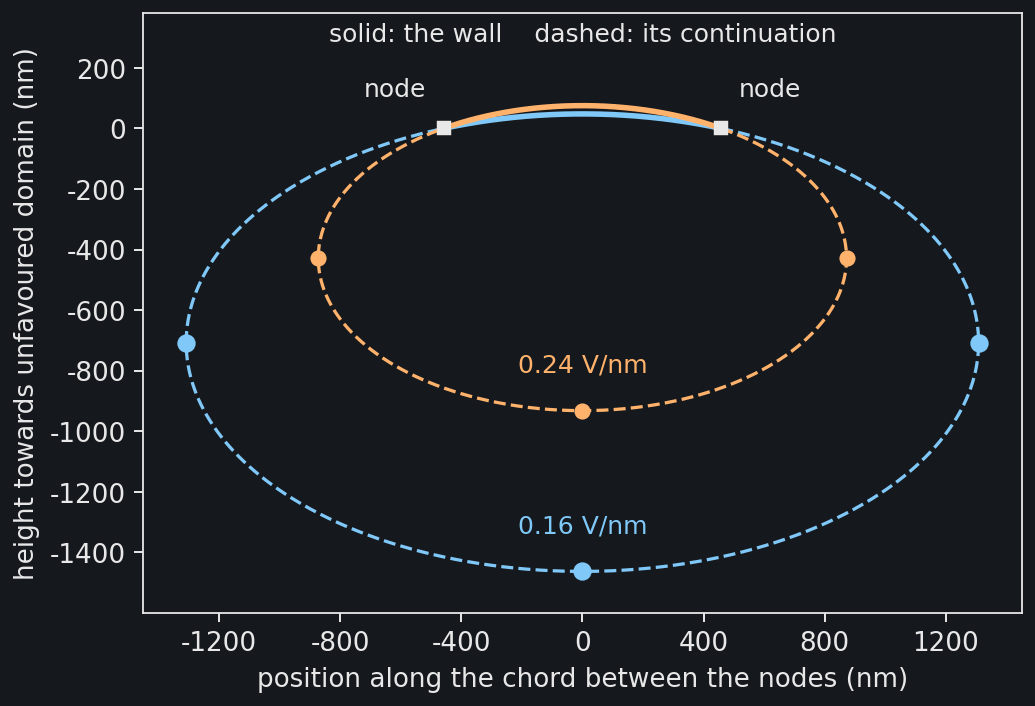

The solid arcs are two calculated shapes of one domain wall in a twisted dichalcogenide bilayer, at two electric fields. The wall separates regions of opposite dipole and is held at two nodes. The dashed lines are not walls: they continue each arc by the same equation. From the outlines we shall recover a ratio that no label gives, $\lambda/\mu$, where $\lambda$ and $\mu$ are the two-dimensional Lamé constants of each layer.

**Energy of a wall element.** Across the wall, one layer slips relative to the other in a fixed direction, here along the chord. A wall parallel to the slip only shears the layers, with modulus $\mu$, and costs $\gamma$ per length. A wall perpendicular to it would stretch and compress them, with modulus $\lambda+2\mu$. Wall energy goes as the square root of the modulus, so an element with components $dx$ along the chord and $dy$ across it costs

$$dW=\gamma\sqrt{dx^2+r^2dy^2},\qquad r^2=\frac{\lambda+2\mu}{\mu}.$$

This assumes that the slip follows a straight path between the two stackings. Letting the path relax would soften a slightly tilted wall by about 11%, and the outline would no longer be an exact ellipse.

**Pressure.** Moving the wall reverses the dipole density $P$ in the area swept. In a field $E$ this releases $p=2PE$ per area, so the field pushes on the wall with uniform pressure $p$.

**Stretch the plane.** Put $Y=ry$. The wall energy becomes $\gamma$ times ordinary length in the $(x,Y)$ plane. Areas there are $r$ times larger, so the pressure becomes $p/r$. A line with constant tension $\gamma$ under constant pressure $p/r$ has constant curvature: it is an arc of a circle with radius $r\gamma/p$. Undoing the stretch gives an ellipse with half-width and half-height

$$A=\frac{r\gamma}{p},\qquad B=\frac{\gamma}{p},\qquad\text{so}\qquad \boxed{\frac AB=r}.$$

Field, dipole density and wall energy have all cancelled. The proportions of the ellipse depend only on the elastic constants.

**Where the information sits.** Near its top, the ellipse falls below its highest point by

$$B\left(1-\sqrt{1-\frac{x^2}{A^2}}\right)\simeq\frac{B}{2A^2}\,x^2=\frac{p}{2r^2\gamma}\,x^2 .$$

To this order, a shallow arc reveals only the product $r^2\gamma$ for a known pressure. A wall that is cheap per length but hard to tilt bends just like one that is costly per length and easier to tilt. For the blue wall, a circle with the same curvature at the top would reach a height only about 1 nm different, less than the thickness of the drawn line. To separate $r$ from $\gamma$ by eye, we need the dashed part.

**Test on the blue outline.** The side dots mark the ends of the horizontal axis, at about $\pm1310$ nm, and their height is the height of the centre. From there down to the bottom dot is about 750 nm. Thus

$$r\approx\frac{1310}{750}\approx1.75,\qquad \frac{\lambda}{\mu}=r^2-2\approx1.1 .$$

An error of 15 nm in the half-height alone shifts this ratio by about 0.1, so the reading is consistent with equal Lamé constants. That is indeed the choice made in this model, whose round parameters belong to no particular material.

The value $r^2\approx3$ also has a direct meaning for bending. For small slopes $y'=dy/dx$, the extra wall energy per $dx$ is $\frac12\gamma r^2y'^2$. Added length alone would give the coefficient 1 in place of $r^2$. The remaining 2 comes from turning the wall away from pure shear, so turning costs twice as much as lengthening.

**Test on the orange outline.** Now take the same two distances from the orange dots. The derivation makes two separate demands on them. Their quotient must repeat the blue one, because the layers are the same. And each distance, multiplied by $0.24/0.16=1.5$, must land on its blue counterpart, because both axes vary as $1/E$. The first checks the elasticity, the second the pressure. Within your reading error, both should hold: the stronger field shrinks the ellipse without changing its proportions.